\section*{Question}

I have a planar NAND string of 32 cells that is programmed cell by cell from the source end to the drain end. A cell that was verified early reads with a higher threshold once the remaining cells have been programmed, because those cells then add more series resistance. In a simple model the selected cell is in triode with gain $b$ and drain-source voltage $D$, and sensing is done at a fixed current $I$. How fast does the gate threshold move per added ohm on the source side, and how fast on the drain side? Why is the difference between the two rates $I$, and what does this mean for the order of programming?

\section*{Answer}

With body effect neglected, the two rates are
\begin{equation}
\frac{\partial V_G}{\partial R_S}=\frac{I^2}{bD^2}+\frac{I}{2},
\qquad
\frac{\partial V_G}{\partial R_D}=\frac{I^2}{bD^2}-\frac{I}{2}.
\label{eq:answer}
\end{equation}
Here $R_S$ and $R_D$ are the series resistances on the source side and the drain side of the selected cell, and $V_G$ is the word-line voltage at which the string carries the current $I$. Programming from source to drain puts all later changes of resistance on the drain side, where the rate is the smaller one. The derivation follows.

\subsection*{1. Premises and conventions}

All potentials are measured from the source line, which is at 0 V, as is the body. The bit line is held at $V_B>0$. The current $I>0$ flows from the bit line through the string to the source line.

\begin{enumerate}
\item The read threshold is the word-line voltage $V_G$ of the selected cell at which the string current equals $I$. The values of $I$ and $V_B$ are the same at verify and at every later read.
\item Each unselected cell is an ohmic resistor whose value depends on whether the cell is erased or programmed, and on nothing else. The resistors between the selected cell and the source line add up to $R_S$, and those between the selected cell and the bit line add up to $R_D$.
\item In the selected cell the current is carried by drift with a constant mobility $\mu$. The channel has width $W$ and length $L$, and the word line controls its charge through a capacitance $C$ per unit area.
\item Body effect is neglected: the local threshold $V_T$ of the selected cell, measured from gate to channel, does not depend on the channel potential.
\item The stored charge of the selected cell stays the same while the other cells are programmed, and their charge does not couple to it. Hence $V_T$ is constant, and every shift of $V_G$ comes from the series resistance.
\item The selected cell is in triode, which means that its channel is inverted from the source end to the drain end.
\end{enumerate}

\subsection*{2. Current of the selected cell}

Let $V(x)$ be the channel potential at distance $x$ from the source end of the selected cell. It rises from $V_S$ at $x=0$ to $V_S+D$ at $x=L$. By premises 3 and 4 the magnitude of the mobile charge per unit area is $C(V_G-V_T-V)$, so the drift current is
\begin{equation}
I=\mu C W\,(V_G-V_T-V)\,\frac{dV}{dx}.
\end{equation}
In steady state $I$ is the same at every $x$. Integration over the channel length, followed by division by $L$, gives
\begin{equation}
I=b\int_{V_S}^{V_S+D}(V_G-V_T-V)\,dV
=b\left[(V_G-V_T-V_S)\,D-\frac{D^2}{2}\right],
\qquad b=\frac{\mu C W}{L}.
\label{eq:triode}
\end{equation}

Since $bD>0$, this equation can be solved for the gate voltage:
\begin{equation}
V_G=V_T+V_S+\frac{I}{bD}+\frac{D}{2}.
\label{eq:vg}
\end{equation}

The triode premise requires a positive mobile charge at the drain end, that is, $V_G-V_T-V_S-D>0$. Inserting equation \eqref{eq:vg} turns this into
\begin{equation}
\frac{I}{bD}-\frac{D}{2}>0
\quad\Longleftrightarrow\quad
\frac{I}{bD^2}>\frac12 .
\label{eq:cond}
\end{equation}
This inequality will fix the sign of the drain-side rate.

\subsection*{3. What the series resistance does to the cell}

The same current $I$ flows through every element of the string. Ohm's law on the source side gives
\begin{equation}
V_S=I R_S,
\label{eq:vs}
\end{equation}
and the sum of the voltage drops from bit line to source line gives
\begin{equation}
D=V_B-I(R_S+R_D).
\label{eq:D}
\end{equation}

Thus $D$ is not a constant when a resistance is added. At fixed $I$ and $V_B$ its derivatives are
\begin{equation}
\frac{\partial D}{\partial R_S}=\frac{\partial D}{\partial R_D}=-I .
\label{eq:dD}
\end{equation}
An added resistance lowers the drain-source voltage of the selected cell by the same amount on either side. The source potential, in contrast, responds to one side alone:
\begin{equation}
\frac{\partial V_S}{\partial R_S}=I,
\qquad
\frac{\partial V_S}{\partial R_D}=0 .
\label{eq:dVs}
\end{equation}

\subsection*{4. The two rates}

With $I$, $b$ and $V_T$ fixed, equation \eqref{eq:vg} depends on the resistances through $V_S$ and $D$. Its derivative with respect to $D$ at fixed $V_S$ is
\begin{equation}
\left(\frac{\partial V_G}{\partial D}\right)_{V_S}
=-\frac{I}{bD^2}+\frac12 .
\label{eq:dvgdd}
\end{equation}

For the drain side, the chain rule with equations \eqref{eq:dD} and \eqref{eq:dVs} gives
\begin{equation}
\frac{\partial V_G}{\partial R_D}
=0+\left(-\frac{I}{bD^2}+\frac12\right)(-I)
=\frac{I^2}{bD^2}-\frac{I}{2}.
\label{eq:rd}
\end{equation}

For the source side, the lift of the source potential is added:
\begin{equation}
\frac{\partial V_G}{\partial R_S}
=I+\left(-\frac{I}{bD^2}+\frac12\right)(-I)
=\frac{I^2}{bD^2}+\frac{I}{2}.
\label{eq:rs}
\end{equation}

Subtraction yields
\begin{equation}
\frac{\partial V_G}{\partial R_S}-\frac{\partial V_G}{\partial R_D}=I .
\label{eq:diff}
\end{equation}

The rates are in volts per ohm, which is the unit of a current. Multiplying the triode condition \eqref{eq:cond} by $I$ shows that $I^2/(bD^2)>I/2$, so the drain-side rate is positive. Resistance added on either side therefore raises the read threshold, and it does so faster on the source side.

The terms have a direct reading. Both sides share the loss of drain-source voltage: with less $D$, the gate must supply more channel charge to keep the current at $I$. This shared part is the whole drain-side rate. Source-side resistance also lifts the source by $I$ volts per ohm, and the gate has to follow that lift volt for volt.

\subsection*{5. Why the difference does not depend on the triode formula}

Suppose that the selected cell obeys some other law in which the gate-source voltage needed for the current $I$ is a function $f(I,D)$. Then
\begin{equation}
V_G=I R_S+f\bigl(I,\;V_B-I(R_S+R_D)\bigr).
\end{equation}
Take a resistance $r$ out of the drain side and put it into the source side. The sum $R_S+R_D$ keeps its value, so $D$ and $f$ keep theirs. The term $IR_S$ grows by $Ir$, and hence
\begin{equation}
V_G(R_S+r,\,R_D)-V_G(R_S,\,R_D+r)=I r .
\label{eq:swap}
\end{equation}
This holds for a finite $r$ as well as for a small one. What it needs is that the cell responds to gate-source and drain-source voltage alone. That is where the neglect of body effect enters.

\subsection*{6. The same calculation with a linear body effect}

To see what premise 4 contributes, replace it by a local threshold that rises linearly with the channel potential, $V_T+\eta V$, with a constant $\eta\ge 0$. The mobile charge becomes $C\,[V_G-V_T-(1+\eta)V]$, and the integral of Section 2 becomes
\begin{equation}
I=b\left[\bigl(V_G-V_T-(1+\eta)V_S\bigr)D-(1+\eta)\frac{D^2}{2}\right].
\end{equation}
Solving for the gate voltage gives
\begin{equation}
V_G=V_T+(1+\eta)\left(V_S+\frac{D}{2}\right)+\frac{I}{bD}.
\end{equation}
Equations \eqref{eq:dD} and \eqref{eq:dVs} still hold, because they come from the series circuit. The sum $V_S+D/2$ changes by $I-I/2=I/2$ per ohm on the source side and by $-I/2$ per ohm on the drain side. The term $I/(bD)$ changes by $I^2/(bD^2)$ per ohm on both sides. Therefore
\begin{equation}
\frac{\partial V_G}{\partial R_{S}}=\frac{I^2}{bD^2}+(1+\eta)\frac{I}{2},
\qquad
\frac{\partial V_G}{\partial R_{D}}=\frac{I^2}{bD^2}-(1+\eta)\frac{I}{2}.
\end{equation}
The difference is now $(1+\eta)I$. It reduces to $I$ when $\eta=0$, and a positive $\eta$ widens the asymmetry. The rest of this answer uses $\eta=0$.

\subsection*{7. Shift for a finite added resistance}

The rates vary with $D$, and $D$ falls as resistance is added. A whole block of newly programmed cells therefore calls for the finite difference of equation \eqref{eq:vg}. Let $D_1$ be the drain-source voltage before the change and $D_2=D_1-Ir$ the value after a total resistance $r$ has been added, with $Ir<D_1$ so that $D_2>0$. On the drain side $V_S$ is unchanged, and
\begin{equation}
\Delta V_G^{(D)}
=\frac{I}{b}\left(\frac1{D_2}-\frac1{D_1}\right)+\frac{D_2-D_1}{2}.
\end{equation}
With $1/D_2-1/D_1=(D_1-D_2)/(D_1D_2)=Ir/(D_1D_2)$ this becomes
\begin{equation}
\Delta V_G^{(D)}=\frac{I^2 r}{bD_1D_2}-\frac{Ir}{2}.
\label{eq:finD}
\end{equation}
Equation \eqref{eq:swap} then gives the source-side shift for the same $r$ and the same $D_1$:
\begin{equation}
\Delta V_G^{(S)}=\frac{I^2 r}{bD_1D_2}+\frac{Ir}{2}.
\label{eq:finS}
\end{equation}
Dividing by $r$ and letting $r\to0$, so that $D_2\to D_1$, recovers equations \eqref{eq:rd} and \eqref{eq:rs}. If the cell is in triode at $D_1$, it is also in triode at $D_2$, because $I/(bD^2)$ increases when $D$ decreases.

\subsection*{8. Programming order}

Number the cells $1,\dots,N$ from source to drain. Let an erased pass cell have resistance $R_e$ and a programmed one $R_p>R_e$. All cells end up programmed. Select transistors and contacts are given zero resistance.

In source-to-drain order, when cell $n$ is verified, the $n-1$ cells on its source side are already programmed and the $N-n$ cells on its drain side are still erased. The drain-source voltage of cell $n$ at verify is
\begin{equation}
D_1=V_B-I\left[(n-1)R_p+(N-n)R_e\right].
\label{eq:D1}
\end{equation}
Afterwards the drain-side cells are programmed, which adds
\begin{equation}
r=(N-n)(R_p-R_e)
\label{eq:r}
\end{equation}
on the drain side and nothing on the source side. The back-pattern shift is therefore $\Delta V_G^{(D)}$.

Now reverse the order and look at the mirror cell $N+1-n$. At its verify, the $n-1$ cells on its drain side are programmed and the $N-n$ cells on its source side are erased. The total series resistance is the same as before, so $D_1$, $r$ and $D_2$ are the same. The later change now lies on the source side, and the shift is $\Delta V_G^{(S)}$. The reversed order thus costs an extra
\begin{equation}
\Delta V_G^{(S)}-\Delta V_G^{(D)}=I\,(N-n)(R_p-R_e).
\label{eq:cost}
\end{equation}

\subsection*{9. Numerical illustration}

Take the string with $N=32$, programmed from source to drain, and select cell $n=8$. Sensing is done at $I=200$ nA with the bit line at $V_B=0.4$ V. The cell parameters are assumed: a gain $b=5\ \mu\mathrm{A/V^2}$, and pass resistances $R_e=20\ \mathrm{k\Omega}$ and $R_p=40\ \mathrm{k\Omega}$. The results below belong to this model string.

There are 24 cells on the drain side that are programmed later. Equation \eqref{eq:r} gives an added resistance $r=480\ \mathrm{k\Omega}$. Equation \eqref{eq:D1} gives $D_1=248$ mV, and after the change $D_2=D_1-Ir=152$ mV. The triode condition is $D_1<\sqrt{2I/b}=283$ mV, and it is met.

At verify, the rates of equation \eqref{eq:answer} are 230 nA on the source side and 30.1 nA on the drain side. Since 1 nA times 1 k$\Omega$ is 1 $\mu$V, the same figures are the rates in microvolts per kilo-ohm. Their difference is the sensing current.

For the whole block of later cells, the two terms of the finite shift are
\begin{equation}
\frac{I^2r}{bD_1D_2}=101.9\ \mathrm{mV},
\qquad
\frac{Ir}{2}=48.0\ \mathrm{mV}.
\end{equation}
Equation \eqref{eq:finD} then gives the back-pattern shift of cell 8 in source-to-drain order:
\begin{equation}
\Delta V_G^{(D)}=53.9\ \mathrm{mV}.
\end{equation}
The initial drain-side rate multiplied by $r$ would give 14.4 mV. This is smaller than the finite shift because it uses $D_1^2$ in place of $D_1D_2$, and $D_2<D_1$.

In the reversed order, the mirror cell 25 would shift by
\begin{equation}
\Delta V_G^{(S)}=149.9\ \mathrm{mV}.
\end{equation}
The two shifts differ by $Ir=96.0$ mV, as equation \eqref{eq:cost} requires. In this model string, programming from source to drain removes that part of the back-pattern shift.

The plot below shows the finite shifts on the two sides against the added resistance $r$, together with the straight lines given by the initial rates, for $I=200$ nA, $b=5\ \mu\mathrm{A/V^2}$ and $D_1=248$ mV. Both shifts bend upward from their straight lines as $D$ falls, while the gap between the two sides grows in proportion to $r$, as $Ir$.

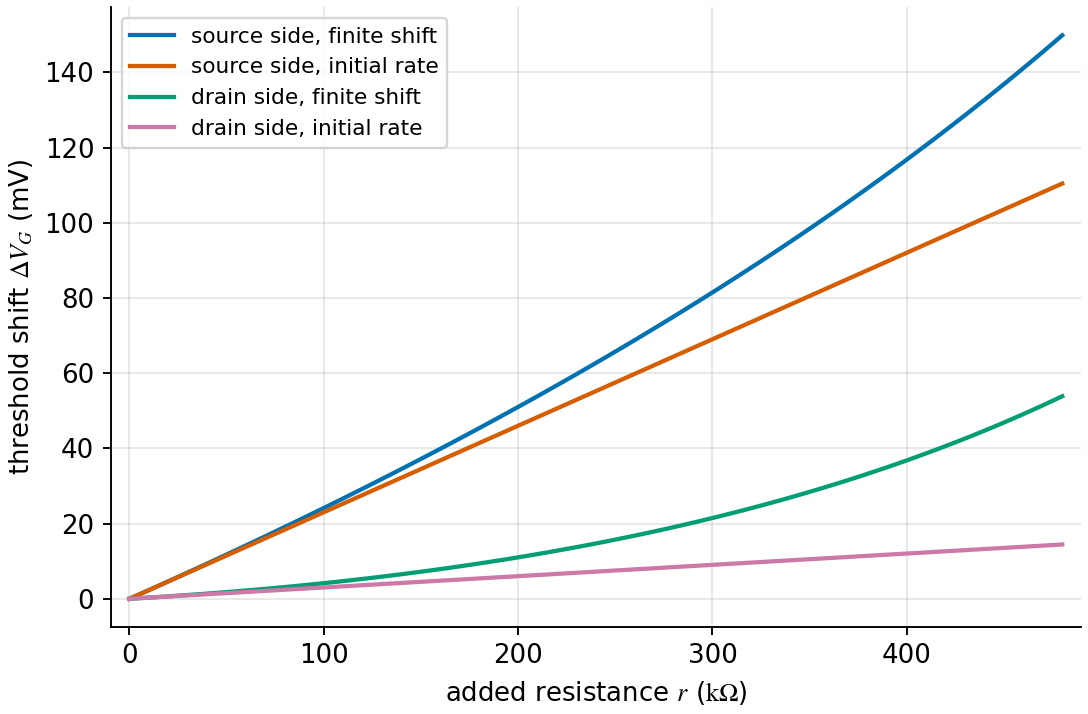

